Steady vacancy pile-up with site exclusion: limits and scaling

Model and scales

Vacancies of charge q > 0 occupy equivalent sites, at most one per site, in a layer 0 ≤ x ≤ L. They interact through exclusion alone. The field is uniform and points towards +x, V > 0 is the potential drop from x = 0 to x = L, and both electrodes block vacancies. The mean occupation m, with 0 < m < 1, is therefore conserved.

The occupation θ depends on x, L, qV, kT and m. Length and energy are the two independent dimensions, which leaves three groups: y = x/L, u = qV/kT and m. The flux is proportional to −dθ/dy + uθ(1 − θ). In the steady state it is the same at every x, and blocking makes it zero, so the diffusivity drops out. Integration gives

θ = 1/[1 + exp(u(s − y))].

The mean of θ over 0 ≤ y ≤ 1 is (1/u) ln{[exp(us) + exp(u)]/[exp(us) + 1]}. Setting it equal to m gives

exp(us) = [exp(u) − exp(mu)]/[exp(mu) − 1],
θ(0) = [exp(mu) − 1]/[exp(u) − 1],
θ(L) = [1 − exp(−mu)]/[1 − exp(−u)].

At fixed V, L merely stretches the profile. At fixed field V/L, u grows in proportion to L. Heating lowers u as 1/T.

Small u, fixed m

Expanding the logistic function about y = 1/2 and fixing its mean gives, with w = y − 1/2,

θ = m + m(1 − m)uw + ½m(1 − m)(1 − 2m)u²(w² − 1/12) + O(u³).

The first correction to uniform filling is a linear tilt.

Large u, fixed m

The profile tends to a step, empty for y < 1 − m and full beyond. Expanding ln[exp(us)] gives the position of half occupation:

s ≈ 1 − m + [exp(−mu) − exp(−(1 − m)u)]/u.

Between θ = 1/10 and θ = 9/10 the front has width (2 ln 9)L/u. At x = L the unfilled fraction tends to exp(−mu).

Small and large m, fixed u

Let D(y) = u exp(uy)/[exp(u) − 1]. Expansion in m gives

θ = mD + m²D[(u/2)coth(u/2) − D] + O(m³).

At y = 1 and u ≫ 1 the relative correction is −mu/2, so the dilute form there needs mu ≪ 1, a stronger condition than m ≪ 1. For m near 1, the symmetry θ(y; m) = 1 − θ(1 − y; 1 − m) turns this into the same expansion for the few filled sites that are missing a vacancy.

Crossovers for m ≪ 1

While mu ≪ 1, θ(L)/m ≈ u/[1 − exp(−u)]. Its asymptotes 1 + u/2 and u meet at u = 2. For u ≫ 1, θ(L) ≈ 1 − exp(−mu), whose asymptotes mu and 1 meet at u = 1/m. Hence

V₁ = 2kT/q (tilt to exponential pile-up),
V₂ = kT/(mq) (exponential pile-up to filled slab).

Numbers for a model WO₃ layer

Take m = 0.05, V = 0.1 V, T = 400 K and an assumed vacancy charge q = 2e. Then u = 5.80 and mu = 0.290. The crossovers are V₁ = 34.5 mV and V₂ = 345 mV, so the layer lies in the exponential regime.

Beyond V₂ the full θ(L) flattens towards 1, while the asymptote mu keeps rising. The figure shows θ(L) against V at fixed m = 0.05, T = 400 K and q = 2e, together with the asymptotes m(1 + u/2), mu and 1. The first two meet at V₁ and the last two at V₂, but the full curve passes smoothly from one regime to the next.

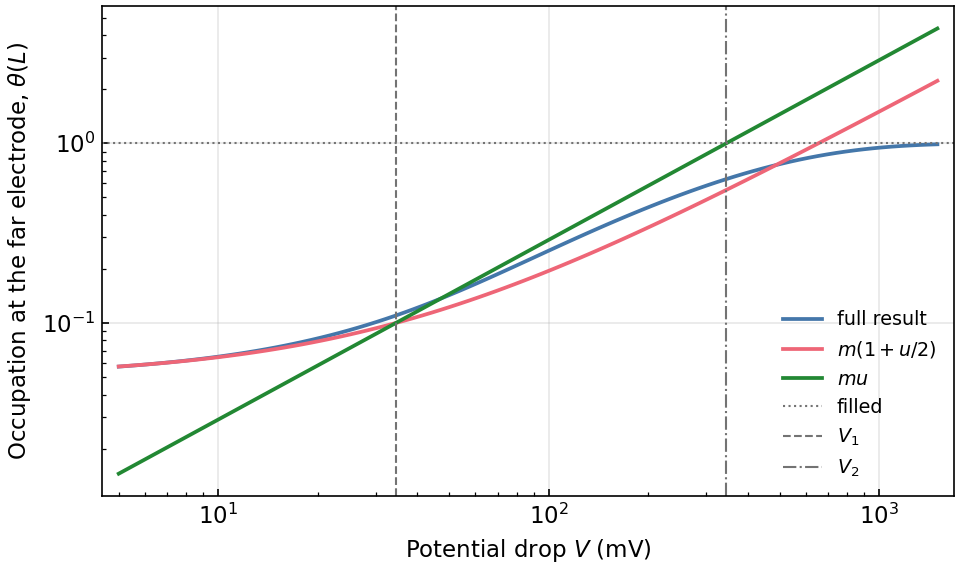

Full result: θ(0) = 0.00102, θ(L) = 0.253
Linear tilt: θ(L) = 0.188
Dilute form, leading term: θ(L) = 0.291
Dilute form with correction: θ(L) = 0.249

The correction brings the dilute form closer to the full result. The tilt formula gives a negative θ(0) and so fails here. Since s = 1.19 exceeds 1, no part of the layer reaches half occupation.